Finding the Coulson–Fischer point of a dangling-bond pair from mean-field data

1. The model and the data

Two dangling bonds on a passivated silicon surface are modelled as two sites, 1 and 2, a distance d apart. Each site carries one orbital, the two orbitals are orthonormal, and together they hold two electrons. The assumed Hamiltonian is that of the half-filled Hubbard dimer,

H = −t Σ_σ (c†_1σ c_2σ + c†_2σ c_1σ) + U (n_1↑ n_1↓ + n_2↑ n_2↓).

Here c†_iσ creates an electron of spin σ on site i, n_iσ counts such electrons, t > 0 is the hopping energy, and U > 0 is the screened repulsion of two electrons on one site. The orbital energy is the zero of energy, and spin is measured in units of ħ. All results below belong to this model.

An unrestricted Hartree–Fock (UHF) calculation finds the lowest determinant with one up and one down electron, allowing the two to occupy different orbitals. Call its energy E_U, and call the energy of the determinant with both spins up E_T. The calculation reports two numbers at each separation:

D = E_T − E_U and s = ⟨S²⟩ of the UHF determinant.

The following values are made up for the exercise and rounded as data are.

Geometry | d (nm) | D (meV) | s
A | 0.30 | 1246 | 0.000
B | 0.40 | 374 | 0.395
C | 0.60 | 26 | 0.961

In geometry A the calculation returns the same orbital for both spins. Write u(x) for the standard uncertainty of x. Each D has u(D) = 1 meV and each s has u(s) = 0.005. These errors are independent, and the separations are taken as free of error.

Your task is to infer t, U and the singlet–triplet gap J of the Hamiltonian, and to find the separation at which the two spins begin to occupy different orbitals, each with its uncertainty. At every line marked "Predict", answer before you read on.

2. The energy of a determinant

Predict: what is E_T in terms of t and U?

With both spins up, the Pauli principle puts one electron on each site and blocks both hops. No site is doubly occupied, so this determinant is a triplet eigenstate with E_T = 0. Hence D = −E_U.

For opposite spins use the four states |ij⟩ = c†_i↑ c†_j↓ |0⟩. Let the up electron have the normalised coefficients (a₁, a₂) on the two sites and the down electron (b₁, b₂). The determinant is Σ a_i b_j |ij⟩. Its repulsion energy depends on the moduli of the coefficients and not on their phases, and at given moduli its hopping energy is lowest when all coefficients are real and non-negative. In the search for the minimum we may therefore put

(a₁, a₂) = (cos(π/4 − α/2), sin(π/4 − α/2)),
(b₁, b₂) = (cos(π/4 + β/2), sin(π/4 + β/2)),

with α and β between −π/2 and π/2. Positive α moves the up electron towards site 1, and positive β moves the down electron towards site 2. The occupations of site 1 are (1 + sin α)/2 and (1 − sin β)/2, while 2a₁a₂ = cos α and 2b₁b₂ = cos β. The energy is

E = −t (cos α + cos β) + (U/2)(1 − sin α sin β).

Predict: can it pay to displace one electron farther than the other?

Write α = θ + η and β = θ − η. Then

E = −2t cos θ cos η + (U/2)(cos²θ + sin²η).

Since cos θ ≥ 0, a non-zero η cannot lower the first term, and it raises the second. The minimum has η = 0, which leaves one variable:

E(θ) = −2t cos θ + (U/2) cos²θ.  (1)

The site moment is m = ⟨n_1↑ − n_1↓⟩ = sin θ, and site 2 carries −m. The angles θ and −θ have the same energy, so we choose θ ≥ 0.

To obtain ⟨S²⟩, let P exchange the two site labels, P|ij⟩ = |ji⟩. The three symmetric combinations of the |ij⟩ are singlets, and the antisymmetric one is a triplet with S² = 2. On these four states, therefore, S² = 1 − P. In the determinant ⟨P⟩ is the squared overlap of the two orbitals, and that overlap is cos θ. Thus

s = 1 − cos²θ = m².  (2)

3. The Coulson–Fischer point

The restricted determinant has θ = 0, with both electrons in the bonding orbital. Its energy is

E_R = −2t + U/2,

which rises above the triplet at U = 4t.

Predict: does the restricted determinant remain a minimum until U = 4t, or does it give way earlier?

Expand equation (1) for small θ:

E(θ) = E_R + (t − U/2) θ² + terms of order θ⁴.

Separating the spins costs tθ² in hopping energy and saves (U/2)θ² in repulsion. The curvature at θ = 0 is 2t − U, so the restricted solution becomes unstable earlier, at

U = 2t.

This is the Coulson–Fischer point. To find the minimum on either side of it, complete the square:

E(θ) = (U/2)(cos θ − 2t/U)² − 2t²/U.

For U ≤ 2t the allowed value of cos θ nearest to 2t/U is 1, and the minimum is the restricted one:

D = 2t − U/2, s = 0.  (3)

For U > 2t the square vanishes at cos θ = 2t/U. This broken-symmetry solution has

E_U = −2t²/U, m = √(1 − 4t²/U²),

and its data are

D = 2t²/U, s = 1 − 4t²/U².  (4)

The two branches meet at U = 2t, where both give D = t and s = 0.

4. Inverting the data

Predict: each row of the table has two entries, and there are two unknowns. Does each row fix t and U?

Row A does not. On the restricted branch s vanishes whatever the parameters are, and equation (3) fixes the single combination 2t − U/2. Together with 0 < U ≤ 2t this gives the bounds

0 < U ≤ 2D, D/2 < t ≤ D.

From row A alone, U is at most 2.49 eV, and t lies between 0.62 and 1.25 eV.

Rows B and C have s > 0, so equation (4) applies. Its second part gives 2t/U = √(1 − s). Its first part can be written D = t × (2t/U). Solving for the parameters,

t = D/√(1 − s), U = 2D/(1 − s).  (5)

Every pair with D > 0 and 0 < s < 1 thus corresponds to one pair (t, U) with U > 2t. The spin expectation value sets the ratio of the parameters, and the energy difference sets their scale.

Geometry | m | U/t | t (eV) | U (eV)
B | 0.628 | 2.57 | 0.481 | 1.236
C | 0.980 | 10.1 | 0.132 | 1.33

The two values of U differ by 0.10 eV. Whether this indicates a dependence of U on separation is decided by their uncertainties.

5. How the errors carry through

Predict: the uncertainties of the data are the same in B and C. Which row gives the better U, the one near the instability or the one with well-formed moments?

We work to first order in the errors, written δD and δs. Differentiating the logarithms of equation (5) gives

δt/t = δD/D + δs/[2(1 − s)],
δU/U = δD/D + δs/(1 − s).

Define

p = u(D)/D, q = u(s)/(1 − s).

Independent errors add in quadrature, so

u(t)/t = √(p² + q²/4), u(U)/U = √(p² + q²).  (6)

Both parameters contain the same two errors, with the same signs. The covariance of their relative errors is p² + q²/2, and their correlation coefficient is

ρ = (p² + q²/2)/√[(p² + q²/4)(p² + q²)].

Geometry | p (%) | q (%) | u(t) (eV) | u(U) (eV) | ρ
B | 0.27 | 0.83 | 0.002 | 0.011 | 0.97
C | 3.8 | 13 | 0.010 | 0.18 | 0.97

Row B gives the better U, by a factor of 17 in the uncertainty. In both rows q exceeds p, and equation (4) shows how q grows:

q = u(s) U²/(4t²).

As the moments saturate, s approaches 1, and the information on U/t sits in the small difference 1 − s. To keep q below a chosen tolerance ε one needs U/t < 2√(ε/u(s)). For ε = 5 % this means U/t < 6.32, which B satisfies and C does not.

The size of the terms beyond first order follows from equation (5) itself. In row C, raising s by u(s) raises U by 0.20 eV, and lowering s by u(s) lowers U by 0.15 eV. The first-order shift is 0.17 eV in either direction.

The difference between the two inferred values of U has the uncertainty 0.18 eV, obtained by adding their uncertainties in quadrature. The difference is smaller than this, so the data are consistent with a common U.

6. From the mean-field data to the singlet–triplet gap

Predict: D is the distance from the triplet to the lowest determinant with opposite spins. Is the gap J of the Hamiltonian smaller than D, equal to it or larger?

Diagonalise H in the four states |ij⟩. The triplet (|12⟩ − |21⟩)/√2 has energy 0, and the singlet (|11⟩ − |22⟩)/√2 has energy U. The remaining singlets are the covalent state (|12⟩ + |21⟩)/√2, with diagonal energy 0, and the ionic state (|11⟩ + |22⟩)/√2, with diagonal energy U. Hopping couples these two with the matrix element −2t. Their secular equation is E² − UE − 4t² = 0, and its lower root is the ground-state energy:

E₀ = U/2 − √(U²/4 + 4t²).  (7)

The gap is J = E_T − E₀ = −E₀. For U/t → ∞, expansion of the root gives E₀ → −4t²/U, twice the UHF energy.

To express J through the data, introduce

w = √(1 + 16t²/U²) = √(5 − 4s),

where the second form holds on the broken-symmetry branch. Equation (7) becomes J = (U/2)(w − 1). Insert U/2 = D/(1 − s) and 1 − s = (w² − 1)/4:

J = 4D/(1 + w).  (8)

The gap is larger than D. The ratio J/D rises from √5 − 1 at the Coulson–Fischer point to 2 as s approaches 1.

Predict: which property of the UHF determinant accounts for the limiting factor of 2?

The determinant is a superposition of a singlet and a triplet. Since S² is 0 for the first and 2 for the second, the triplet has the weight s/2, which tends to one half. H does not couple states of different total spin, and the triplet contributes zero energy. Therefore E_U = (1 − s/2) E_P, where E_P is the energy of the normalised singlet part. The gap of this spin-projected state is

J_P = −E_P = 2D/(2 − s).

With 2 − s = (w² + 3)/4, comparison with equation (8) gives

J_P/J = 1 − (w − 1)²/(w² + 3).

Removing the triplet part thus recovers the whole gap in the limit w → 1, and falls short at finite U/t. The shortfall is 11 % in geometry B and 0.14 % in geometry C.

Predict: in row C the uncertainty of U is 13 %. Is J as uncertain as that?

Differentiate the logarithm of equation (8), using dw/ds = −2/w:

δJ/J = δD/D + g δs, with g = 2/[w(1 + w)].

Hence

u(J)/J = √(p² + g² u(s)²).  (9)

Because w ≥ 1, the factor g does not exceed 1. The amplification by 1/(1 − s) has dropped out.

Geometry | D (meV) | J_P (meV) | J (meV) | u(J) (meV)
B | 374 | 466.0 | 525.0 | 1.7
C | 26 | 50.0 | 50.1 | 1.9

In row C the gap is known to 3.9 %, better than either t or U. The correlation between the parameters explains this. In terms of their errors, equation (7) gives

δJ/J = (1 + 1/w) δt/t − (1/w) δU/U.

The errors of t and U tend to have the same sign, and they enter here with opposite signs. Treating them as independent would give 19 % for row C. Including the covariance p² + q²/2 restores the value from equation (9).

7. Locating the instability

Two further assumptions connect the geometries: U is the same at all separations, and the hopping decays exponentially with an unknown length λ,

t(d) = t_B exp[−(d − d_B)/λ].  (10)

Subscripts A, B and C denote the rows. We take U and t_B from row B, which determines them better than row C determines its own pair. Let d_CF be the separation at which 2t = U. Then 2t/U = exp[−(d − d_CF)/λ], and for d > d_CF equation (4) reads

1 − s = exp[−2(d − d_CF)/λ], D = (U/2) exp[−2(d − d_CF)/λ].  (11)

Predict: both D and 1 − s decay with the length λ/2. Which of them should you use to find λ?

Either ratio between rows B and C has, in the model, the logarithm L = 2(d_C − d_B)/λ. An error in that logarithm gives δλ/λ = −δL/L. The energies give u(L) = √(p_B² + p_C²), whereas the spin data give √(q_B² + q_C²). The resulting uncertainties of λ are 1.4 % and 4.8 %, so we use the energies:

L = ln(D_B/D_C), λ = 2(d_C − d_B)/L = (0.1500 ± 0.0022) nm.

The first part of equation (11), applied to row B, now gives the position of the instability:

d_CF = d_B + (λ/2) ln(1 − s_B).  (12)

Its error has two parts,

δd_CF = −(d_B − d_CF) δλ/λ − (λ/2) δs_B/(1 − s_B).

They are independent, because λ was found from the energies alone. Thus

u(d_CF) = √[(d_B − d_CF)² (u(λ)/λ)² + (λ q_B/2)²].

The first part grows with the distance over which we extrapolate, and the second is the error of the starting point. They amount to 5.5 × 10⁻⁴ nm and 6.2 × 10⁻⁴ nm, and the result is

d_CF = (0.3623 ± 0.0008) nm.

Predict: row A has not entered these parameters. On which branch should it lie, and which formula should reproduce its D?

Since d_A < d_CF, it should lie on the restricted branch, in agreement with its vanishing s. Put k = (d_B − d_A)/[2(d_C − d_B)]. Equation (10) gives

t_A = t_B (D_B/D_C)^k = 0.936 eV,

so that U/t_A = 1.32. Equation (3) then predicts D_A = 2t_A − U/2. Its error follows on inserting equation (5) for t_B and U and differentiating with respect to the three data used:

δD_A = [2(1 + k) t_A − U/2] δD_B/D_B − 2k t_A δD_C/D_C + (t_A − U/2) δs_B/(1 − s_B).

Adding the three contributions in quadrature gives the prediction

D_A = (1.255 ± 0.019) eV.

The datum, 1.246 eV, lies within one standard uncertainty of it.

Continuing the broken-symmetry formula 2t²/U to geometry A would instead give D_B (D_B/D_C)^(2k), with the relative uncertainty √[(1 + 2k)² p_B² + 4k² p_C²]. That is (1.418 ± 0.028) eV, more than five standard uncertainties above the datum. Under the assumptions of this section, the energies therefore confirm a change of branch between A and B independently of the vanishing s in row A.

The curves of the two branches touch at d_CF and part on either side, as seen when both formulas are plotted over the whole range of separations, with U = 1.236 eV and with t from equation (10) for λ = 0.150 nm. To the left of d_CF, D follows the restricted curve, which passes close to datum A; to the right it follows the broken-symmetry curve, which was fitted to B and C. The gap J of the Hamiltonian runs smoothly through d_CF and lies above the branch that applies on each side.

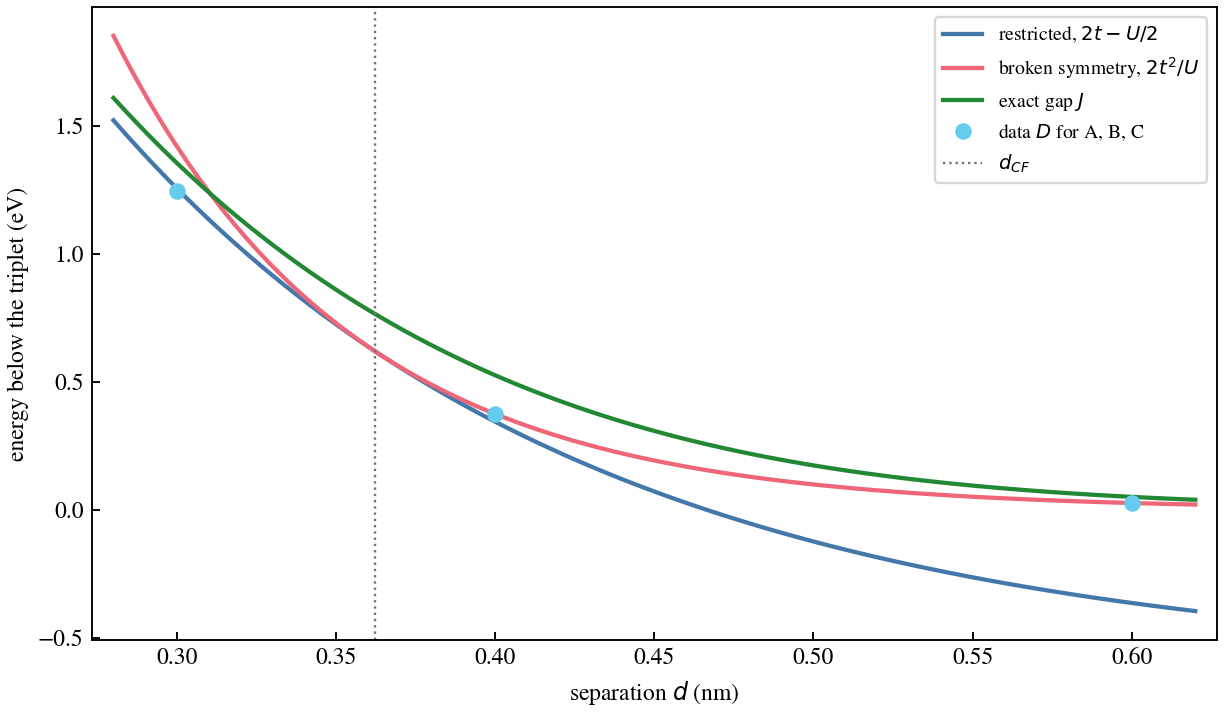

8. What changes at the Coulson–Fischer point

Predict: does the ground state of H acquire a site moment when d passes d_CF?

It does not. The ground state is a combination of the covalent and ionic singlets, and both are unchanged by P. Since P exchanges n_1↑ with n_1↓, their expectation values are equal and m = 0 for every t > 0. The energy in equation (7) is smooth at U = 2t, and the gap there is

J = (√5 − 1) U/2 = 0.764 eV.

The instability is thus a property of the single-determinant approximation.

Its origin shows in the repulsion term of equation (1). A site with the occupations (1 + m)/2 and (1 − m)/2 is assigned the energy

U ⟨n_↑⟩⟨n_↓⟩ = U (1 − m²)/4.

An isolated site with one electron has zero energy for either spin direction, and hence for any statistical mixture of the two. The mean-field expression reproduces this at m = ±1, but at m = 0 it is too high by U/4. This is its fractional-spin error, here 0.309 eV per site.

As t → 0, the ground-state energy E₀ tends to zero while E_R tends to U/2, the sum of the two sites' errors. This remainder, 0.618 eV for the inferred U, is the static correlation error of the restricted determinant in the strong-interaction limit. Already in geometry C, with t from equation (10), the restricted determinant lies 0.36 eV above the triplet, whereas the ground state lies 0.050 eV below it.

The unrestricted determinant reduces the repulsion by forming moments, at a cost in hopping energy. For the inferred parameters this exchange lowers the energy at separations beyond 0.362 nm. As t → 0 it removes the whole error U/2, and leaves a state that is half singlet and half triplet, lying below the triplet by half the gap of the Hamiltonian.